\section*{Response of a stacked die when one parameter changes}

\textbf{Question.} A six-plane three-dimensional flash die has enlarged page buffers, and its periphery lies under or over the cell array. One parameter is changed and all others are held. Does the die grow or shrink, and by how much, if

\begin{enumerate}
\item the layer number rises from 200 to 300;
\item the layer number falls from 200 to 120;
\item the page buffers return from 1.5 times to 1 times their ordinary area;
\item the plane number falls from 6 to 3;
\item the capacity is multiplied by 2?
\end{enumerate}

\section*{Premises and notation}

\begin{itemize}
\item The capacity is $C=$ 1000 Gbit, where a Gbit is a billion bits. Each cell stores $q=$ 3 bits.
\item A vertical string holds one cell per layer, $N$ cells in all. It takes a floor area $f$, which includes its share of slits, staircases and plane edges. The model assumes $f=$ 27000 nm$^2$ and holds it fixed in every change.
\item Each of the $n$ planes has a fixed number of bit lines, and so a fixed number of page buffers. Their ordinary area per plane is assumed to be $b=$ 4 mm$^2$. Enlargement multiplies it by $s$.
\item The word-line drivers take an assumed area $W=$ 9 mm$^2$ at the starting capacity. Pumps, control logic and interface take an assumed $R=$ 15 mm$^2$, held fixed.
\item The periphery can be cut to any outline that the array has. Connections between the two tiers take no area beyond that already counted.
\item $N$ is treated as continuous in the formulas.
\end{itemize}

All areas below are results of this model.

\textbf{Array area.} There are $C/q$ cells and therefore $C/(qN)$ strings. The array area is
\begin{equation}
A=\frac{B}{N},\qquad B=\frac{fC}{q}.
\label{eq:array}
\end{equation}
$B$ is the area that the same cells would take in a single layer.

\textbf{Periphery area.} The parts add up to
\begin{equation}
P=n\,s\,b+W+R .
\label{eq:periphery}
\end{equation}

\textbf{$P$ does not depend on $N$.} Let one word-line plate serve $k$ cells, with $k$ fixed, and let each plate have one driver of fixed area. The number of plates is $C/(qk)$. More layers mean fewer blocks with more plates each, and the total stays the same. Hence $W$ is proportional to $C$ and independent of $N$.

\section*{The result}

\textbf{Side by side.} The areas add:
\begin{equation}
S=\frac{B}{N}+P .
\label{eq:side}
\end{equation}

\textbf{Stacked.} Both tiers share one outline. It must hold the array, so $D\ge B/N$, and it must hold the periphery, so $D\ge P$. The smallest outline that meets both conditions is
\begin{equation}
D=\max\!\left(\frac{B}{N},\,P\right).
\label{eq:stack}
\end{equation}

\textbf{Gain.} The sum of two numbers is the larger plus the smaller. Therefore
\begin{equation}
G=\frac{S}{D}=1+\min\!\left(\frac{A}{P},\,\frac{P}{A}\right)\le 2 .
\label{eq:gain}
\end{equation}
Equality requires $A=P$, that is
\begin{equation}
N^{*}=\frac{B}{P}.
\label{eq:nstar}
\end{equation}
For $N<N^{*}$ the array sets the die, and $D$ falls as $1/N$. For $N>N^{*}$ the periphery sets it, and $D=P$ whatever the layer number.

\textbf{Density.} Dividing $C$ by (\ref{eq:stack}) gives
\begin{equation}
\rho=\frac{C}{D}=\min\!\left(\frac{qN}{f},\,\frac{C}{P}\right).
\label{eq:density}
\end{equation}
The first term grows with the layer number. The second is the ceiling set by the periphery.

\section*{The starting die}

With $N=$ 200, $n=$ 6 and $s=$ 1.5:
\begin{itemize}
\item $B=$ 9000 mm$^2$ and $A=$ 45.0 mm$^2$;
\item $P=$ 60.0 mm$^2$, of which the page buffers take 36.0 mm$^2$;
\item $D=$ 60.0 mm$^2$, $S=$ 105.0 mm$^2$ and $G=$ 1.75;
\item $N^{*}=$ 150.
\end{itemize}

The die is past $N^{*}$, so the periphery sets its area. The array tier has unused room, called the slack:
\begin{equation}
\sigma=P-A .
\label{eq:slack}
\end{equation}
Here $\sigma=$ 15.0 mm$^2$.

\section*{Two rules for changes}

Both rules start from $\sigma>0$, where $D=P$.

\textbf{Rule 1: the periphery shrinks by $\delta\ge 0$.} The new die is $\max(A,P-\delta)$. Since $A=P-\sigma$,
\begin{equation}
\Delta D=-\min(\delta,\sigma).
\label{eq:rule1}
\end{equation}
Periphery savings count in full until the slack is used up. Savings beyond that count for nothing.

\textbf{Rule 2: the array grows by $\varepsilon$, which may be negative.} The new die is $\max(A+\varepsilon,P)$, so
\begin{equation}
\Delta D=\max(\varepsilon-\sigma,\,0).
\label{eq:rule2}
\end{equation}
The slack absorbs growth of the array first. A smaller array leaves the die unchanged.

\section*{Prediction by reasoning}

\textbf{1. More layers.} The array shrinks, so $\varepsilon<0$. Rule 2 gives $\Delta D=0$. The array tier gains empty room and the die keeps its size. A side-by-side die would shrink by the full loss of array area, so the gain from stacking must fall.

\textbf{2. Fewer layers.} The array grows by
\begin{equation}
\varepsilon=B\left(\frac{1}{N'}-\frac{1}{N}\right),
\end{equation}
where $N'$ is the new layer number. This is 30.0 mm$^2$, more than the slack. The die grows by the excess, 15.0 mm$^2$. Removing layers costs area here although adding them saves none: $N^{*}$ lies between the old and the new layer number.

\textbf{3. Ordinary page buffers.} The periphery shrinks by $\delta=n(s-s')b$, where $s'$ is the new area factor. This is 12.0 mm$^2$, less than the slack. The die shrinks by all of it. Read backwards, the enlargement of the buffers costs its full area in die area, even though the buffers lie under or over the array.

\textbf{4. Fewer planes.} The periphery shrinks by $\delta=(n-n')sb$, where $n'$ is the new plane number. This is 18.0 mm$^2$, more than the slack. The die shrinks by $\sigma$, which is 15.0 mm$^2$, and the remaining saving is lost. The array now sets the die.

\textbf{5. Twice the capacity.} At fixed $N$ the array area doubles. The drivers double too, while buffers and the remaining periphery stay. The new die is $\max(A+A,\,P+W)$. Since $A=P-\sigma$,
\begin{equation}
\Delta D=\max(A-\sigma,\,W).
\label{eq:capacity}
\end{equation}
The first entry is 30.0 mm$^2$ and the second 9 mm$^2$. The array wins, and the die grows by the first entry. The slack takes up part of the added array, so the die grows by less than a factor of two and the density rises. The array sets the new die, and $C$ and $A$ have both doubled, so the new density is $\rho'=C/A$. Its ratio to the old density is
\begin{equation}
\frac{\rho'}{\rho}=\frac{C/A}{C/P}=\frac{P}{A},
\label{eq:ratio}
\end{equation}
which is 1.33.

\section*{Check by calculation}

Now insert the changed parameter in (\ref{eq:array}) and (\ref{eq:periphery}), with $W$ doubled in case 5, and take the larger area. Primes mark values after the change. Areas are in mm$^2$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Change & $A'$ & $P'$ & $D'$ & $\Delta D$ & $S'$ & $G'$ \\
\hline
none & 45.0 & 60.0 & 60.0 & --- & 105.0 & 1.75 \\
1. more layers & 30.0 & 60.0 & 60.0 & none & 90.0 & 1.50 \\
2. fewer layers & 75.0 & 60.0 & 75.0 & $+$15.0 & 135.0 & 1.80 \\
3. ordinary buffers & 45.0 & 48.0 & 48.0 & $-$12.0 & 93.0 & 1.94 \\
4. fewer planes & 45.0 & 42.0 & 45.0 & $-$15.0 & 87.0 & 1.93 \\
5. twice the capacity & 90.0 & 69.0 & 90.0 & $+$30.0 & 159.0 & 1.77 \\
\hline
\end{tabular}
\end{center}

Each $\Delta D$ agrees with its prediction.

\textbf{Case 2 by integration.} The slope $dD/dN$ is $-B/N^2$ below $N^{*}$ and zero above it. Going down from $N$ to $N'$ therefore changes the die by
\begin{equation}
\Delta D=\int_{N'}^{N^{*}}\frac{B}{x^{2}}\,dx=\frac{B}{N'}-P .
\end{equation}
The stretch between $N^{*}$ and the old $N$ contributes nothing. This is the slack in another form.

\textbf{Gain and size are different questions.} In case 2 the die grows, yet $G$ rises from 1.75 to 1.80, because $A$ and $P$ are closer in ratio. In case 1 the die keeps its size, yet $G$ falls to 1.50. The gain compares two layouts of the same product. It does not rank products by area.

\textbf{Side-by-side response.} From (\ref{eq:side}),
\begin{equation}
\frac{d\ln S}{d\ln N}=-\frac{A}{A+P}.
\end{equation}
At the starting point its magnitude is 0.429. The corresponding value for the stacked die is zero. As $N\to\infty$, $S\to P$ and $G\to 1$: the two layouts end at the same area.

The side-by-side response is set against the stacked one in the plot of $S$ and $D$ over the layer number, with $C=$ 1000 Gbit, $n=$ 6, $s=$ 1.5 and the areas $f$, $b$, $W$ and $R$ held fixed. The stacked die shrinks only up to $N^{*}=$ 150 and is flat beyond it, while the side-by-side die keeps shrinking towards the same level.

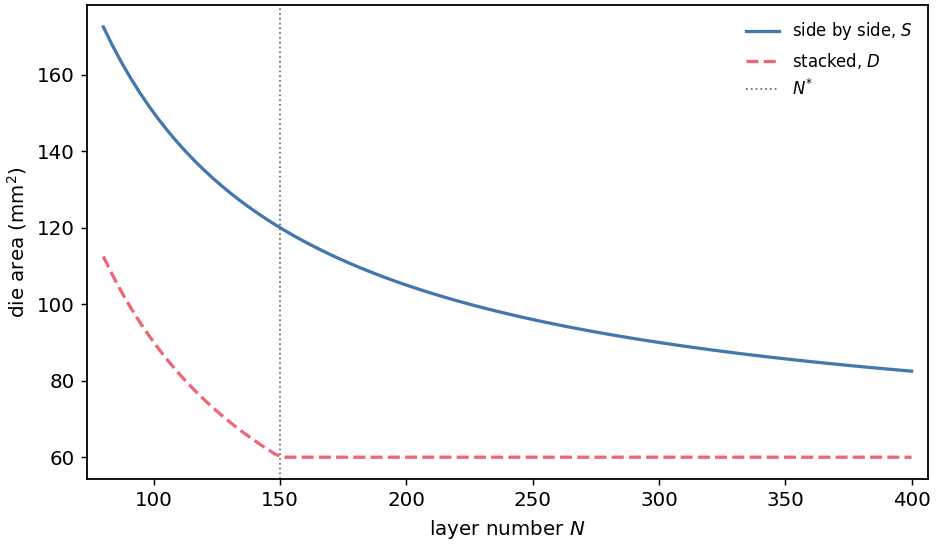

\section*{Where the ceiling moves}

Changes 1 and 2 move the die along the curve $D(N)$ and leave $N^{*}$ in place. Changes 3 to 5 move $N^{*}$ and the density ceiling $C/P$. Densities are in Gbit/mm$^2$.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $N^{*}$ & ceiling $C/P$ & density at $N=$ 200 \\
\hline
none & 150 & 16.7 & 16.7 \\
3. ordinary buffers & 188 & 20.8 & 20.8 \\
4. fewer planes & 214 & 23.8 & 22.2 \\
5. twice the capacity & 261 & 29.0 & 22.2 \\
\hline
\end{tabular}
\end{center}

\begin{itemize}
\item After change 3 the die still sits at its ceiling. More layers bring nothing.
\item After changes 4 and 5 the die sits below its ceiling. Their densities are equal, since both are $qN/f$. More layers shrink the die again, up to the new $N^{*}$.
\item In case 4 the shrink still available from layers is $A-P'=$ 3.0 mm$^2$. This is the part of the periphery saving that was lost at fixed $N$.
\end{itemize}

\textbf{Answer.} The die area responds to the tier that sets it. From the starting die, more layers give no change, fewer layers give growth after the slack is spent, smaller buffers give their full saving, fewer planes give a saving capped at the slack, and twice the capacity gives a larger die with a higher density.